# Saturation of an avalanche-diode array: one cell with two states

## The cell and the premises

An array consists of square cells of pitch $p$. Each cell has a dead border of width $g$ on each of its four sides, with $0\le 2g<p$. This leaves an active square of width $w=p-2g$, so the fill factor is

$$f=\frac{w^2}{p^2}=\left(1-\frac{2g}{p}\right)^2 .$$

The **fluence** $H$ is the mean number of incident photons per unit area in a pulse. The **flux** $\Phi$ is the mean number per unit area and time in steady light. The model has five premises.

1. The light is uniform over the array, and photons arrive independently, as a Poisson process.
2. A photon landing on the border is lost. A photon landing in the active square of a ready cell fires it with probability $P>0$, independently of other photons. All geometries compared have the same $P$.
3. A fired cell gives one count and ignores further photons until it is ready again.
4. Cells start ready. There are no dark counts, afterpulses or cross-talk.
5. No cell recovers during a pulse. Step 5 replaces this premise to treat steady light.

The worked example, cell A, has $p=$ 15 µm, $g=$ 2 µm and $P=$ 0.5 at a wavelength of 450 nm. Its active width is 11 µm and its fill factor is 0.538.

## Step 1: the chance of firing

The smallest model that can saturate is one cell with two states, ready and fired.

> **Predict.** The fluence grows by a small amount $dH$. What is the probability that a ready cell fires? Does the pitch survive when you write it in terms of $w$?

A photon lands somewhere on the cell with probability $p^2\,dH$. It lies in the active square with probability $f$ and then fires the cell with probability $P$. The detection efficiency per incident photon is therefore $\eta=Pf$, and the firing probability is

$$p^2\eta\,dH=p^2\,P\,\frac{w^2}{p^2}\,dH=\sigma\,dH,\qquad \sigma=Pw^2 .$$

The pitch cancels: at fixed $w$, a larger cell collects more photons and loses all the extra ones on its border. Cell A has $\eta=$ 0.269 and an effective area $\sigma=$ 60.5 µm².

## Step 2: solve the two-state model

Call a photon *triggering* if it would fire a ready cell. By Step 1, a cell receives on average $\sigma H$ triggering photons in a pulse.

> **Predict.** Choose $H$ so that this mean is one. Is the mean number of counts also one?

Let $q_0$ and $q_1$ be the probabilities of the ready and fired states. As the fluence accumulates, probability passes from the first to the second:

$$\frac{dq_0}{dH}=-\sigma q_0,\qquad \frac{dq_1}{dH}=\sigma q_0 .$$

With $q_0(0)=1$ and $q_1(0)=0$, the solution is $q_0=e^{-\sigma H}$ and

$$q_1=1-e^{-H/H_s},\qquad \boxed{H_s=\frac{1}{Pw^2}=\frac{1}{P(p-2g)^2}}$$

We define the **saturation fluence** as $H_s$, the fluence that supplies one triggering photon per cell on average. The mean count there is $1-e^{-1}=$ 0.632. It falls short of one because some pulses contain no triggering photon, while pulses containing several still give a single count.

For cell A, $H_s=$ 1.65 × 10⁶ photons/cm², or 3.72 incident photons per cell. With a photon energy $hc/\lambda=$ 2.76 eV, this is 7.30 × 10⁻¹³ J/cm².

A different definition of saturation rescales this value. Put $x=H/H_s$. The ratio of counts to triggering photons is

$$\frac{1-e^{-x}}{x}=\int_0^1 e^{-xu}\,du ,$$

which decreases monotonically with $x$ and contains no further parameter. Any chosen fractional loss therefore occurs at a fixed multiple of $H_s$. A loss of 0.1 occurs at $x=$ 0.215, which for cell A is 3.55 × 10⁵ photons/cm².

## Step 3: change the pitch

Cell B has a pitch of 25 µm and a border of 7 µm, so it has the active width of A. Cell C has the pitch of B and the border of A.

> **Predict.** Which two cells saturate at the same fluence: those with equal pitch, equal border or equal active width?

| Quantity | A | B | C |
|---|---|---|---|
| Pitch $p$ (µm) | 15 | 25 | 25 |
| Border $g$ (µm) | 2 | 7 | 2 |
| Active width $w$ (µm) | 11 | 11 | 21 |
| Fill factor $f$ | 0.538 | 0.194 | 0.706 |
| Efficiency $\eta$ | 0.269 | 0.0968 | 0.353 |
| Cells per mm² | 4440 | 1600 | 1600 |
| $H_s$ (photons/cm²) | 1.65 × 10⁶ | 1.65 × 10⁶ | 4.54 × 10⁵ |

A and B share their saturation fluence, although their pitches and efficiencies differ. To see why, write the mean number of counts per unit area:

$$n(H)=\frac{1-e^{-H/H_s}}{p^2}.$$

Its initial slope is $\eta=Pw^2/p^2$ and its ceiling is $1/p^2$. The initial tangent meets the ceiling at $H=1/(\eta p^2)=H_s$. Going from A to B multiplies both slope and ceiling by 0.360, so the meeting point stays at the same fluence.

Going from A to C raises the pitch at fixed border. This widens the active square and lowers $H_s$ by a factor of 3.64. Independence of pitch is thus a statement about **fixed active width**.

The curves of A and B bend over at the same fluence in the logarithmic plot of $n(H)$, drawn for all three cells with $P=$ 0.5. For both, the two limits, the initial tangent $\eta H$ and the ceiling $1/p^2$, meet at $H_s=$ 1.65 × 10⁶ photons/cm². Cell C starts highest but saturates earlier, with $H_s=$ 4.54 × 10⁵ photons/cm², and levels off at the ceiling of B.

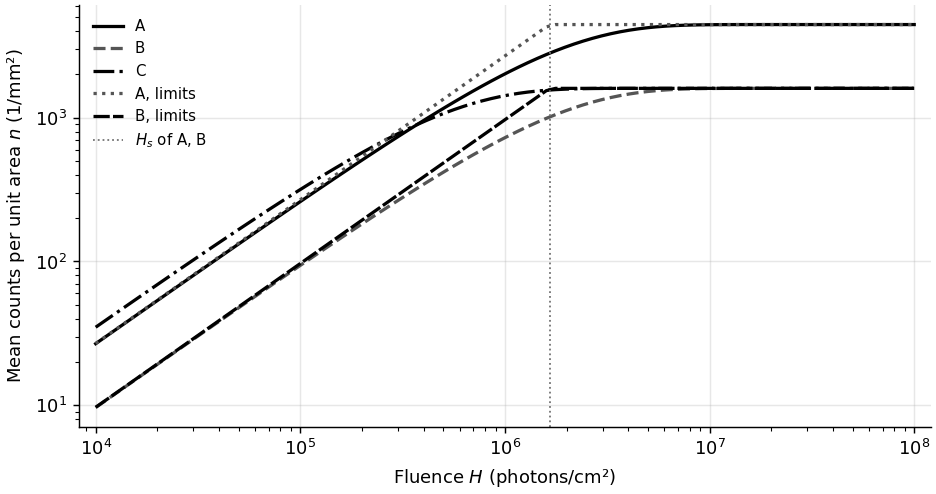

## Step 4: compare with a general array

Take $M$ cells with total area $Mp^2$. First suppose that a fixed number $N$ of photons land on it, independently and uniformly.

> **Predict.** The cells now share the same photons. Once $N$ is given its Poisson distribution, does the saturation fluence depend on $M$?

Each photon triggers a specified cell with probability $\eta/M$. That cell stays ready with probability $(1-\eta/M)^N$. Expectation values add even for correlated cells, so the mean count is

$$K_N=M\left[1-\left(1-\frac{\eta}{M}\right)^N\right].$$

For two cells and two photons this gives $K_2=2\eta-\eta^2/2$. The subtracted term is the probability that both photons trigger the same cell, in which case one count is lost. With cells of type A, a mean of 0.538 triggering photons yields 0.502 counts.

Under premise 1, $N$ is Poisson distributed with mean $\bar N=HMp^2$. The exponential series gives

$$\sum_{N=0}^{\infty}e^{-\bar N}\frac{\bar N^N}{N!}\left(1-\frac{\eta}{M}\right)^N=e^{-\bar N\eta/M}=e^{-Pw^2H}.$$

The mean count of the array is therefore

$$K=M\left(1-e^{-H/H_s}\right)=Mq_1 .$$

For every $M$, the array follows the one-cell curve multiplied by $M$, with the same $H_s$.

## Step 5: from fluence to flux

For steady light, let a fired cell return to the ready state at a constant rate $1/\tau$. We assume a model recovery time $\tau=$ 20 ns for all three cells.

> **Predict.** At what flux is the cell ready half of the time?

The two-state equation gains a return term:

$$\frac{dq_1}{dt}=\sigma\Phi\,q_0-\frac{q_1}{\tau},\qquad q_0+q_1=1 .$$

In the steady state $q_0=1/(1+\sigma\Phi\tau)$. The count rate per cell, $\nu=\sigma\Phi q_0$, is then

$$\nu=\frac{1}{\tau}\,\frac{\Phi}{\Phi+\Phi_s},\qquad \boxed{\Phi_s=\frac{H_s}{\tau}=\frac{1}{Pw^2\tau}}$$

At the **saturation flux** $\Phi_s$, the cell is ready half of the time and counts at half its limiting rate $1/\tau$. For A and B the model gives $\Phi_s=$ 8.26 × 10¹³ photons/(cm² s), an irradiance of 3.65 × 10⁻⁵ W/cm². For C it gives 2.27 × 10¹³ photons/(cm² s).

> **Predict.** Does the rate change if recovery takes a fixed time $\tau$ instead of a random one?

Let the dead periods be independent of one another and of the light, with any common distribution of finite mean $\tau$. Each cycle consists of a dead period and a wait for the next triggering photon, whose mean is $1/(\sigma\Phi)$. By the renewal theorem, the long-run count rate is the reciprocal of the mean cycle length:

$$\nu=\frac{1}{\tau+1/(\sigma\Phi)}=\frac{\sigma\Phi}{1+\sigma\Phi\tau}.$$

This equals the two-state result. Under premises 1–4 and with such dead periods, arrays with equal $P$, $\tau$ and active width have the same saturation flux, whatever their pitch. The pitch sets their efficiency $Pw^2/p^2$ and their limiting count rate per unit area, $1/(p^2\tau)$.